# Density and axial stiffness of a cubic framework film

**Conventions.** Square struts of width $t$ run along all three axes of a simple cubic lattice with cell edge $a$, centre line to centre line, and $s=t/a$ with $0<s<1$. The struts are one isotropic, linear elastic solid with density $\rho_s$, Young's modulus $E_s>0$ and Poisson ratio $\nu$, where $-1<\nu<1/2$. They are perfectly joined, the pores are empty, and strains are small. The solid fraction is $\varphi$. The film modulus $E$ is the mean axial stress, taken over the full area $a^2$ of a cell face, divided by the mean axial strain. The load acts along a cube axis $z$, and the mean stress has no other component.

## Comment 1: on the term $-2s^3$

**Problem.** Three struts of volume $at^2$ cross in each cell. Their shared node has volume $t^3$. Why is $2t^3$ subtracted, and not $t^3$ or $3t^3$? Find the film density.

**Solution.** Place the origin at a corner of a node, so that the node fills $0\le x,y,z\le t$. A point belongs to the strut along $z$ if $x$ and $y$ both lie in $[0,t]$; the other two struts follow by exchange of axes. A point is therefore solid if at least two of its three coordinates lie in $[0,t]$.

Each coordinate does so over a fraction $s$ of the cell edge. Exactly two do so in a volume fraction $3s^2(1-s)$, and all three in $s^3$. Hence

$$\varphi=3s^2(1-s)+s^3=3s^2-2s^3 .$$

The sum $3at^2$ counts the node three times. It must be counted once, so two copies are removed. With empty pores, the film density is

$$\rho=\rho_s\varphi=\rho_s(3s^2-2s^3).$$

## Comment 2: on the columns that carry the load

**Problem.** Show that $E\ge E_s s^2$ for every $s$ between 0 and 1, without assuming that the struts are slender.

**Solution.** The theorem of minimum complementary energy applies to a linear elastic periodic cell under a prescribed mean stress $\Sigma$. Any stress field that is in equilibrium and has this mean gives at least the true complementary energy, which is $a^3\Sigma^2/(2E)$.

Choose a uniform axial stress $\sigma$ in the straight column along $z$, nodes included, and zero stress everywhere else. The column's side faces carry no traction, so equilibrium holds both at the pores and where the cross struts join. The mean stress requires $\sigma t^2=\Sigma a^2$. The energy of this field is

$$\frac{\sigma^2}{2E_s}\,at^2=\frac{a^3\Sigma^2}{2E_s s^2}.$$

Comparison with the true energy gives

$$\frac{a^3\Sigma^2}{2E}\le\frac{a^3\Sigma^2}{2E_s s^2}
\quad\Longrightarrow\quad E\ge E_s s^2 .$$

The Poisson ratio does not enter, because the chosen stress is uniaxial at every loaded point.

## Comment 3: on the word "slender"

**Problem.** The cross struts stiffen the nodes. Show that this leaves $E/(E_s s^2)\to1$ as $s\to0$ at fixed $\nu$.

**Solution.** Comment 2 supplies the lower bound, so an upper bound with the same limit is enough. By the theorem of minimum potential energy, any continuous displacement field with mean axial strain $\varepsilon$ and periodic fluctuations stores at least the energy $\tfrac12E\varepsilon^2a^3$. This holds for any mean lateral strain, since the state with no mean lateral stress has the least energy at given $\varepsilon$.

Take $3t<a$. Let each node and its cross struts move rigidly along $z$. The free column length $a-t$ then takes up the whole extension $\varepsilon a$, at the axial strain

$$e=\frac{\varepsilon}{1-s}.$$

Let the column have the lateral strain $-\nu e$, except within a distance $t$ of each node face. There the lateral strain falls linearly to zero, so that the displacement is continuous at the node.

In these two end zones, of total volume $2t^3$, every strain component is at most a fixed multiple of $e$: lateral displacements are of order $\nu et$ and change over a length $t$. The energy density is thus at most $CE_se^2$, where $C$ depends on $\nu$ but not on $s$. The remaining column length $a-3t$ is in uniaxial stress. Therefore

$$\tfrac12E\varepsilon^2a^3\le\tfrac12E_se^2t^2(a-3t)+2CE_se^2t^3,$$

$$1\le\frac{E}{E_s s^2}\le\frac{1-3s+4Cs}{(1-s)^2}.$$

The right side tends to 1 as $s\to0$, which proves the slender-strut law $E\simeq E_s s^2$.

## Comment 4: on the factor one third

**Problem.** Relate $E_s s^2$ to the solid fraction. On which side of it does $E_s\varphi/3$ lie when $s$ is finite?

**Solution.** Factor the solid fraction:

$$\varphi=s^2(3-2s),\qquad E_s s^2=\frac{E_s\varphi}{3-2s}.$$

As $s\to0$ the denominator tends to 3, and with Comment 3 this gives $E/(E_s\varphi)\to1/3$. The solid is then shared equally among three strut directions, and one of them carries the load.

At finite $s$,

$$\frac{E_s\varphi/3}{E_s s^2}=1-\frac{2s}{3}<1 .$$

The one-third rule therefore lies below the lower bound of Comment 2 for every $s$ between 0 and 1. The shortfall $2s/3$ comes from the shared nodes: each lies wholly in a loaded column, yet the rule credits that column with one third of its volume.

## Comment 5: on an upper bound with a number in it

**Problem.** The constant $C$ in Comment 3 was left open. For $\nu=0$, find an explicit upper bound on $E$.

**Solution.** Let all points at the same height $z$ move by the same amount along $z$, with no lateral motion. For $\nu=0$ the energy density in the solid is then $\tfrac12E_s$ times the square of the local axial strain.

A horizontal cut through the node layer, of relative thickness $s$, has solid area fraction $A_1=2s-s^2$. A cut elsewhere has $A_2=s^2$. Give the two layers uniform strains $e_1$ and $e_2$, with $se_1+(1-s)e_2=\varepsilon$. The energy per cell volume is

$$\tfrac12E_s\left[sA_1e_1^2+(1-s)A_2e_2^2\right].$$

Under the strain constraint it is least when $A_1e_1=A_2e_2$, which means equal force in both layers. Inserting these strains gives

$$E\le\frac{E_s}{s/A_1+(1-s)/A_2}
=E_s s^2\,\frac{2-s}{2-3s+2s^2}.$$

Together with Comment 2, this encloses the modulus for $\nu=0$. The relative width of the interval, measured from its lower end, is

$$\frac{2-s}{2-3s+2s^2}-1=\frac{2s(1-s)}{2-3s+2s^2}.$$

## Comment 6: on reading the strut width from the density

**Problem.** Solve $\varphi=3s^2-2s^3$ for $s$.

**Solution.** The derivative $6s(1-s)$ is positive for $0<s<1$, so each $\varphi$ between 0 and 1 belongs to one $s$ in that range. Substitute $s=\tfrac12-\sin\theta$:

$$\varphi=\tfrac12-\tfrac12\left(3\sin\theta-4\sin^3\theta\right)=\tfrac12-\tfrac12\sin3\theta .$$

Hence

$$s=\frac12-\sin\!\left[\frac{\arcsin(1-2\varphi)}{3}\right].$$

The principal value of the arcsine puts $\theta$ between $-\pi/6$ and $\pi/6$, and so $s$ between 0 and 1, as required.

## Comment 7: on a covalent organic framework film

**Problem.** A low-permittivity film made of a covalent organic framework is idealised as the cubic lattice above, with cell edge 2.5 nm and a specified film density of 160 kg/m³. The model assumes a strut density of 1500 kg/m³, a strut modulus of 100 GPa and $\nu=0$. Find the strut width and enclose the modulus along a cube axis. Compare the one-third rule.

**Solution.** The solid fraction is $\varphi=\rho/\rho_s=$ 0.107, so the porosity $1-\varphi$ is 0.893. Comment 6 gives $s=$ 0.203 and a strut width $t=sa=$ 0.507 nm.

Comments 2, 4 and 5 then give:

| Quantity | Expression | Value (GPa) |
|---|---|---|
| One-third rule | $E_s\varphi/3$ | 3.56 |
| Lower bound, also the slender-strut law | $E_s s^2$ | 4.11 |
| Upper bound for $\nu=0$ | $E_s s^2(2-s)/(2-3s+2s^2)$ | 5.01 |

The modulus of the model film lies between the last two values. The one-third rule falls below the lower bound by the fraction $2s/3$, which is 13.5 percent here. These moduli belong to the model, since they rest on the assumed strut properties.

The comparison of the one-third rule with the two bounds is plotted here for all strut widths at $\nu=0$, with each modulus divided by $E_s s^2$ and the model film marked at $s=$ 0.203. The bounds meet in the slender limit and again in the full solid, and lie furthest apart in between. The one-third rule agrees with them only as $s\to0$ and falls steadily further below the lower bound as the struts thicken.

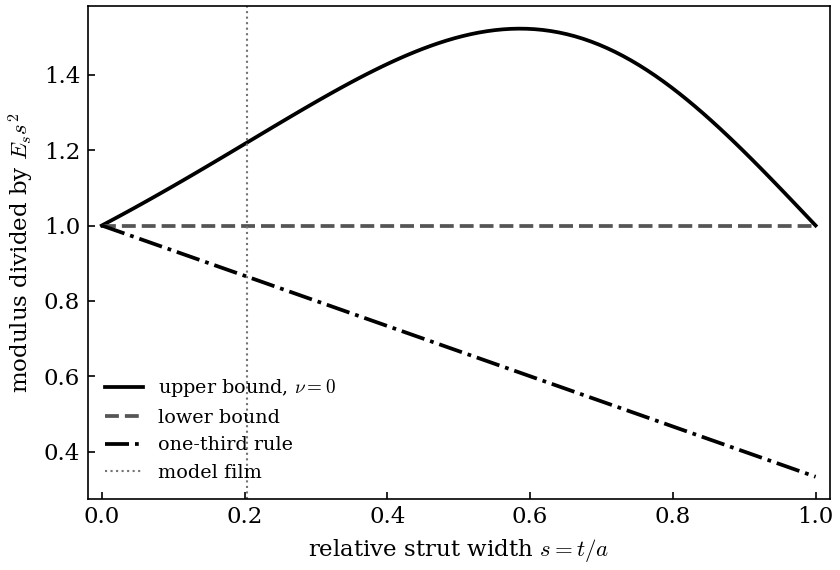

